\section*{How much flux does a superconducting ring trap when it is cooled quickly through $T_c$?}

\textbf{Question.} I have a model chip with a ring etched from a superconducting nitride film. The circumference is $C=$ 10 $\mu$m and the line width is 20 nm. No field is applied. The film cools through $T_c$ toward a substrate at reduced temperature $\varepsilon_f=1-T_{\rm sub}/T_c=$ 0.2, with quench time $\tau_Q=$ 1 ns. How many flux quanta should I expect, how does the number scale with $\tau_Q$, and where does the power law stop?

\bigskip
\textbf{Answer.} The ring traps a random winding number $n$ with zero mean and, for your quench, an rms value of 3.81. The power law $n_{\rm rms}\propto\tau_Q^{-1/8}$ ends at fast quenches when the substrate temperature takes over, and at slow ones when the ring holds fewer than three independent phases.

\subsection*{Premises}

Let $\varepsilon=1-T/T_c$, with $t=0$ at $T_c$. Below $T_c$ take
\begin{equation}
\tau=\frac{\tau_0}{\varepsilon},\qquad \xi=\frac{\xi_0}{\sqrt{\varepsilon}},\qquad
\varepsilon(t)=\varepsilon_f\left(1-e^{-t/(\varepsilon_f\tau_Q)}\right).
\end{equation}
The last form is exponential relaxation to the substrate temperature, with initial slope $1/\tau_Q$. Freeze-out is defined by $\tau(\hat t)=\hat t$, and the phase is taken as independent beyond $\hat\xi=\xi(\hat t)$. I use assumed values $\xi_0=$ 10 nm and $\tau_0=$ 1 ps, so the numbers below belong to the model.

\subsection*{Dimensional analysis}

Dimensions alone give $\hat\xi=\xi_0F(\tau_Q/\tau_0,\varepsilon_f)$. The freeze-out condition merges the two arguments. With $x=\hat t/(\varepsilon_f\tau_Q)$,
\begin{equation}
x(1-e^{-x})=s,\qquad s=\frac{\tau_0}{\varepsilon_f^2\tau_Q},\qquad
\hat\xi=\frac{\xi_0}{\sqrt{\varepsilon_f}}\sqrt{\frac{x}{s}} .
\end{equation}
The left side of the first equation increases with $x$, so there is one root.

\subsection*{Slow and fast quenches}

\textbf{Slow, $s\ll1$.} Expanding, $x^2-x^3/2+\dots=s$ gives $x=\sqrt s+s/4+\dots$, hence
\begin{equation}
\hat\xi=\xi_0\left(\frac{\tau_Q}{\tau_0}\right)^{1/4}\left(1+\frac{\sqrt s}{8}+\dots\right).
\end{equation}
The leading term is the linear-ramp result, with $\hat t=\sqrt{\tau_0\tau_Q}$.

\textbf{Fast, $s\gg1$.} Now $x\simeq s$ and $\hat\varepsilon\simeq\varepsilon_f(1-e^{-s})$, so
\begin{equation}
\hat\xi=\frac{\xi_0}{\sqrt{\varepsilon_f}}\left(1+\frac{e^{-s}}{2}+\dots\right).
\end{equation}
The quench time drops out of the leading term.

The leading terms meet at $s=1$, that is at $\tau_Q=\tau_0/\varepsilon_f^2=$ 25 ps. There the full root lies above both by a factor 1.16.

In a wide film the vortex density is of order $\hat\xi^{-2}=\hat\varepsilon/\xi_0^2$. It scales as $\tau_Q^{-1/2}$ for slow quenches and saturates at order $\varepsilon_f/\xi_0^2$ for fast ones. With the prefactor set to one, your $\tau_Q$ gives 304 per $\mu$m$^2$.

\subsection*{Large and small rings}

Let the line be narrower than $\hat\xi$, and divide the ring into $N=C/\hat\xi$ sectors, rounded to an integer, with independent uniform phases. Join neighbours by the shorter phase path, and let $2\pi u_i$ be the steps, with $|u_i|<1/2$. Then $n=\sum_i u_i$. Each $u_i$ is uniform with variance $1/12$. For $N\ge3$ any two steps are independent, although all $N$ together are not, so
\begin{equation}
\langle n^2\rangle=\frac{N}{12}\qquad(N\ge3).
\end{equation}
For $N=2$ the steps cancel, and for $N=1$ there is no step: $n=0$ in both cases.

The chance of trapping nothing does have a large-$N$ correction. The first $N-1$ steps are independent, and $n$ is the integer nearest their sum. Therefore $P(n=0)$ equals the density at zero of a sum of $N$ independent uniform steps:
\begin{equation}
P_0=\frac1\pi\int_{-\infty}^{\infty}\left(\frac{\sin u}{u}\right)^N du
=\sqrt{\frac{6}{\pi N}}\left(1-\frac{3}{20N}+\dots\right).
\end{equation}
The expansion uses $\ln(\sin u/u)=-u^2/6-u^4/180-\dots$ and the Gaussian average $\langle u^4\rangle=27/N^2$.

For slow quenches, to leading order,
\begin{equation}
n_{\rm rms}=\sqrt{\frac{C}{12\,\xi_0}}\left(\frac{\tau_0}{\tau_Q}\right)^{1/8}.
\end{equation}
This falls to one at $N=12$, or $\tau_Q=\tau_0(C/12\xi_0)^4=$ 0.0482 ms. The limit $N=3$ is reached at $\tau_Q=\tau_0(C/3\xi_0)^4=$ 12.3 ms.

The plot below shows $n_{\rm rms}=\sqrt{N/12}$ against $\tau_Q$, with $N=C/\hat\xi$ left unrounded, for $C=$ 10 $\mu$m, $\varepsilon_f=$ 0.2, $\xi_0=$ 10 nm and $\tau_0=$ 1 ps. The full root leaves the fast-quench plateau around $s=1$, where it lies below both leading terms, and then joins the $\tau_Q^{-1/8}$ line. The curves stop just short of $N=3$, the slow end of the power law.

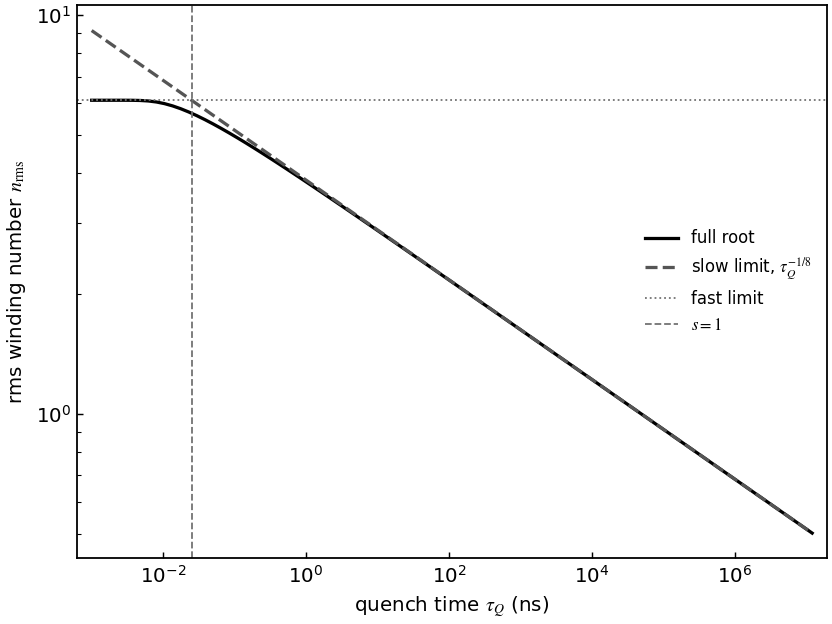

\subsection*{Numbers for your ring}

The second column uses the full root, the third the nearer limit with its correction. $N$ is left unrounded; rounding would shift $\langle n^2\rangle$ by at most $1/24$.

\begin{center}
\begin{tabular}{ccccc}
$\tau_Q$ (ns) & $\hat\xi$ (nm) & limit (nm) & $N$ & $n_{\rm rms}$\\ \hline
0.005 & 22.4 & 22.4 & 446 & 6.09\\
1 & 57.4 & 57.3 & 174 & 3.81\\
1000 & 316 & 316 & 31.6 & 1.62
\end{tabular}
\end{center}

For your 1 ns quench, $P_0=$ 0.105.

If no phase slips follow freeze-out, $n$ fixes the fluxoid,
\begin{equation}
\Phi+\mu_0\lambda^2\oint\mathbf J\cdot d\boldsymbol\ell=n\Phi_0,\qquad \Phi_0=\frac{h}{2e},
\end{equation}
where $\lambda$ is the penetration depth and $\mathbf J$ the supercurrent density. The trapped flux $\Phi$ equals $n\Phi_0$ when the current integral vanishes.